# Cutting bonds in the diamond lattice: surface energy and Wulff shape

**Student:** To get the surface energy of a diamond-structure crystal, can't I slide a flat plane through it and count the bonds it cuts?

**Lecturer:** You can count them, but a cut need not be flat. We want the minimum over all cuts with a given mean orientation. These are the premises.

1. The crystal has the ideal diamond structure with cubic lattice constant $a$. Atoms neither relax nor reconstruct.
2. Each cut nearest-neighbour bond costs an energy $\varphi>0$. Nothing else costs energy.
3. The temperature is zero, so surface free energy equals surface energy.
4. A cut divides the atoms into a lower and an upper set. It has mean unit normal $\mathbf n$ if, for some finite $w$, every atom with $\mathbf n\cdot\mathbf r<-w$ is in the lower set and every atom with $\mathbf n\cdot\mathbf r>w$ is in the upper set.
5. $N$ is the number of cut bonds per area of the mean plane, taken on a square patch whose side $L$ tends to infinity. If there is no limit, take the lower limit.

Separating the halves creates two surfaces, and each cut bond leaves one dangling bond on each. I assign $\varphi/2$ to each dangling bond, so

$$\gamma(\mathbf n)=\frac{\varphi}{2}\,N_{\min}(\mathbf n).$$

## A lower bound from a flow

**Student:** There are infinitely many crooked cuts. How can you rule out a cheaper one that you haven't thought of?

**Lecturer:** By sending a conserved flow through the bonds. Call the two sublattices A and B. The four bonds from an A atom to its B neighbours are

$$\mathbf b_1=\tfrac a4(1,1,1),\quad \mathbf b_2=\tfrac a4(1,-1,-1),\quad \mathbf b_3=\tfrac a4(-1,1,-1),\quad \mathbf b_4=\tfrac a4(-1,-1,1).$$

The primitive cell has volume $a^3/4$ and contains one bond of each kind, so each kind has density $4/a^3$.

Permuting the coordinates permutes these bond vectors and preserves the lattice. Exchanging the names "lower" and "upper" reverses $\mathbf n$ without changing the cut bonds. We may therefore take $n_x=\max(|n_x|,|n_y|,|n_z|)>0$.

Now send one unit of flow along every bond, towards larger $x$. At an A atom, flow leaves through $\mathbf b_1,\mathbf b_2$ and arrives through the other two bonds. At a B atom, flow arrives through the first two kinds and leaves through the other two. Two units enter and two leave every atom, so the flow is conserved.

**Student:** But the individual bonds point sideways. Doesn't the flow drift in $y$ or $z$?

**Lecturer:** Add the directed displacements in one primitive cell:

$$\mathbf b_1+\mathbf b_2-\mathbf b_3-\mathbf b_4=(a,0,0).$$

Multiplying by the density $4/a^3$ gives the mean flow vector

$$\mathbf J=\left(\frac{4}{a^2},0,0\right).$$

The sideways parts cancel.

**Student:** That is a volume average. Why should it fix the flow through one particular crooked cut?

**Lecturer:** Two steps are needed.

*All cuts with the same mean normal carry the same net flow per area.* Compare a cut with a flat one lying below it at a finite distance. Over a patch of side $L$, the atoms between them form a finite set, and conservation makes the net flow out of that set zero. The flows through the two cuts can then differ only by what passes through the side walls. The number of bonds there grows at most in proportion to $L$, so the difference per area vanishes as $L\to\infty$.

*That common value is $\mathbf J\cdot\mathbf n$.* Average over flat cuts at heights between $0$ and $H$. A bond with directed displacement $\mathbf d$ is crossed during a height interval of signed length $\mathbf d\cdot\mathbf n$. Summing over the four kinds, each with density $4/a^3$, gives $\mathbf J\cdot\mathbf n$, apart from end corrections proportional to $1/H$. These vanish as $H\to\infty$.

Each cut bond carries one unit, either upwards or downwards through the cut. The number of cut bonds is therefore at least the net upward flow:

$$N\ge \mathbf J\cdot\mathbf n=\frac{4n_x}{a^2}.$$

## A cut that reaches the bound

**Student:** A lower bound may be too low. Show me a cut that attains it.

**Lecturer:** Equality holds if no cut bond carries flow downwards. So every cut bond must have its smaller-$x$ end in the lower set. Put $p=n_y/n_x$ and $q=n_z/n_x$, so that $|p|\le1$ and $|q|\le1$. Give each atom a level

$$f=\begin{cases}x+py+qz, & \text{A atom},\\[2pt] x+py+qz+\tfrac a4\delta, & \text{B atom},\end{cases}$$

and let the lower set consist of all atoms with $f<t$, for some constant $t$. This uses two parallel planes, one for each sublattice. Since $x+py+qz=\mathbf n\cdot\mathbf r/n_x$ and the shift is finite, the cut has mean normal $\mathbf n$.

**Student:** Why not take $\delta=0$ and keep one plane?

**Lecturer:** Follow the level along each bond in the flow direction:

- A to B along $\mathbf b_1$: $\Delta f=\tfrac a4(1+p+q+\delta)$
- A to B along $\mathbf b_2$: $\Delta f=\tfrac a4(1-p-q+\delta)$
- B to A along $-\mathbf b_3$: $\Delta f=\tfrac a4(1-p+q-\delta)$
- B to A along $-\mathbf b_4$: $\Delta f=\tfrac a4(1+p-q-\delta)$

If all four changes are non-negative, flow never passes from the upper set to the lower set. This requires

$$|p+q|-1\le\delta\le1-|p-q|.$$

With $\delta=0$ the left inequality fails when $|p+q|>1$, and the right one fails when $|p-q|>1$. With $\delta$ free, a solution exists if $|p+q|+|p-q|\le2$.

**Student:** And is that guaranteed for every orientation?

**Lecturer:** Yes. The larger of $|p+q|$ and $|p-q|$ is $|p|+|q|$, and the smaller is $\big||p|-|q|\big|$. Their sum is

$$|p+q|+|p-q|=2\max(|p|,|q|)\le2.$$

One valid choice is the midpoint of the allowed interval,

$$\delta=\tfrac12\big(|p+q|-|p-q|\big).$$

Every cut bond then carries one unit upwards, so the number of cut bonds equals the net flow and the bound is attained. Restoring the general orientation by symmetry,

$$N_{\min}(\mathbf n)=\frac4{a^2}\max(|n_x|,|n_y|,|n_z|),$$

$$\boxed{\gamma(\mathbf n)=\frac{2\varphi}{a^2}\max(|n_x|,|n_y|,|n_z|)}$$

**Student:** Let me test it on (111). My flat plane, averaged over all heights, cuts

$$\frac4{a^3}\sum_{i=1}^4|\mathbf b_i\cdot\mathbf n|=\frac{3+1+1+1}{\sqrt3\,a^2}=\frac{2\sqrt3}{a^2}$$

bonds per area. Your formula gives $4/(\sqrt3\,a^2)$. Who is right?

**Lecturer:** Both counts are right, but they answer different questions. Yours is an average over heights, and it is $3/2$ times the minimum. For (111) we have $p=q=1$, which forces $\delta=1$. The four level changes are then $a,0,0,0$. The minimum cut severs bonds of the kind $\mathbf b_1$, which are parallel to the normal, and leaves the three inclined kinds intact.

At (111) your flat-plane average has a local maximum, whereas the minimum count has its lowest value. The plot shows both counts, as $a^2N$, while $\mathbf n$ turns from (100) through (111) to (011) with $n_y=n_z$. Near (100) the two coincide, and they meet again at (011).

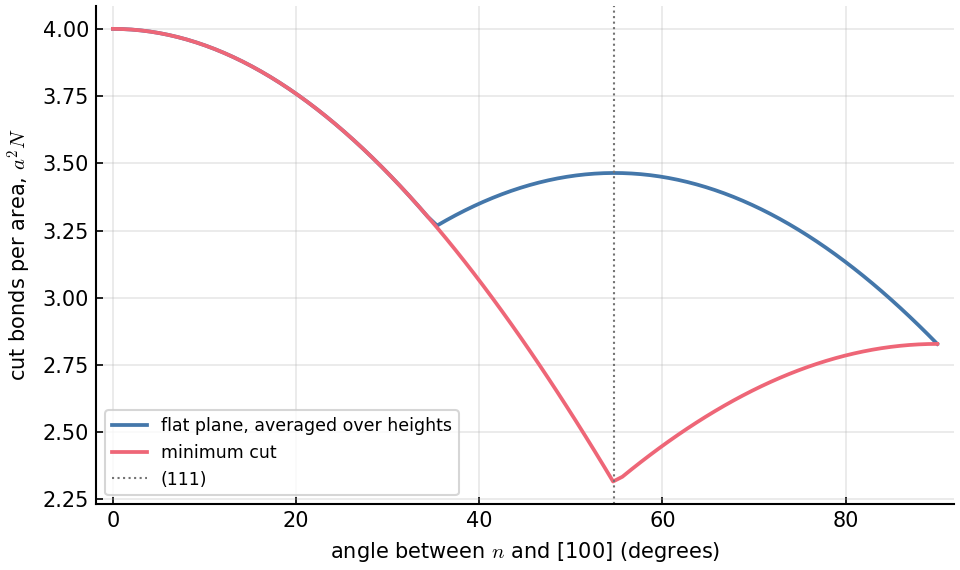

## From surface energy to shape

**Student:** Since (111) is cheapest, the crystal shows {111} faces. Are we done?

**Lecturer:** Not yet. A low energy for one orientation doesn't exclude small facets of another at the corners. For a continuous, positive $\gamma$, Wulff's theorem says that the shape of least total surface energy at fixed volume is, up to scale and translation,

$$W=\{\mathbf r:\ \mathbf r\cdot\mathbf n\le\gamma(\mathbf n)\ \text{for every unit vector }\mathbf n\}.$$

Edge and corner energies are left out of this minimisation. Write $g=2\varphi/a^2$. I claim that

$$W=\{\mathbf r:\ |x|+|y|+|z|\le g\}.$$

*Necessity.* Apply the Wulff condition to the eight normals $(\pm1,\pm1,\pm1)/\sqrt3$, for which $\gamma=g/\sqrt3$. Choosing the signs to match those of $x,y,z$ gives $|x|+|y|+|z|\le g$.

*Sufficiency.* If $|x|+|y|+|z|\le g$, then for every unit vector $\mathbf n$

$$\mathbf r\cdot\mathbf n\le |x||n_x|+|y||n_y|+|z||n_z|\le(|x|+|y|+|z|)\max_i|n_i|\le g\max_i|n_i|=\gamma(\mathbf n).$$

So $W$ is a regular octahedron with eight {111} faces and its vertices on the cubic axes.

**Student:** Couldn't a tiny (100) facet cut off a vertex?

**Lecturer:** The (100) Wulff plane is $x=\gamma(100)=g$. It meets the octahedron at the single point $(g,0,0)$, so its facet has zero area. In general, equality in the chain above requires $\mathbf r$ to have non-zero components only where $|n_i|$ is largest. One largest component gives contact at a vertex, two give an edge, and three equal ones give a face. The {111} faces are therefore the complete set.

## Numbers for a C(111) model

**Student:** Now put in numbers for diamond-phase C(111).

**Lecturer:** I'll use a model crystal of that kind, with an assumed lattice constant $a=0.36$ nm and an assumed bond energy $\varphi=3.5$ eV. The results belong to this model. The minimum (111) cut leaves on each surface a dangling-bond density of

$$N_{\min}(111)=\frac4{\sqrt3\,a^2}=17.8\ \text{nm}^{-2},$$

and the surface energy is

$$\gamma(111)=\frac{2\varphi}{\sqrt3\,a^2}=5.00\ \text{J/m}^2.$$

For (100) the same model gives $\gamma(100)=2\varphi/a^2=8.65$ J/m².

**Student:** The octahedron has sharp corners. Does it really beat a cube of the same volume?

**Lecturer:** Take an octahedron of edge $\ell=20$ nm. Its area is $2\sqrt3\,\ell^2$ and its volume is $V=\sqrt2\,\ell^3/3$. Its surface energy is

$$E_{\rm oct}=2\sqrt3\,\ell^2\,\gamma(111)=\frac{4\varphi\ell^2}{a^2}=4.32 × 10⁴\ \text{eV}.$$

A cube of the same volume has six {100} faces of area $V^{2/3}$ each, so

$$E_{\rm cube}=\frac{12\varphi}{a^2}\left(\frac29\right)^{1/3}\ell^2=7.85 × 10⁴\ \text{eV}.$$

The ratio is $E_{\rm cube}/E_{\rm oct}=3(2/9)^{1/3}=1.82$. It contains neither $a$, $\varphi$ nor $\ell$, so within the stated premises the octahedron beats the cube by this factor whatever values we assume for them.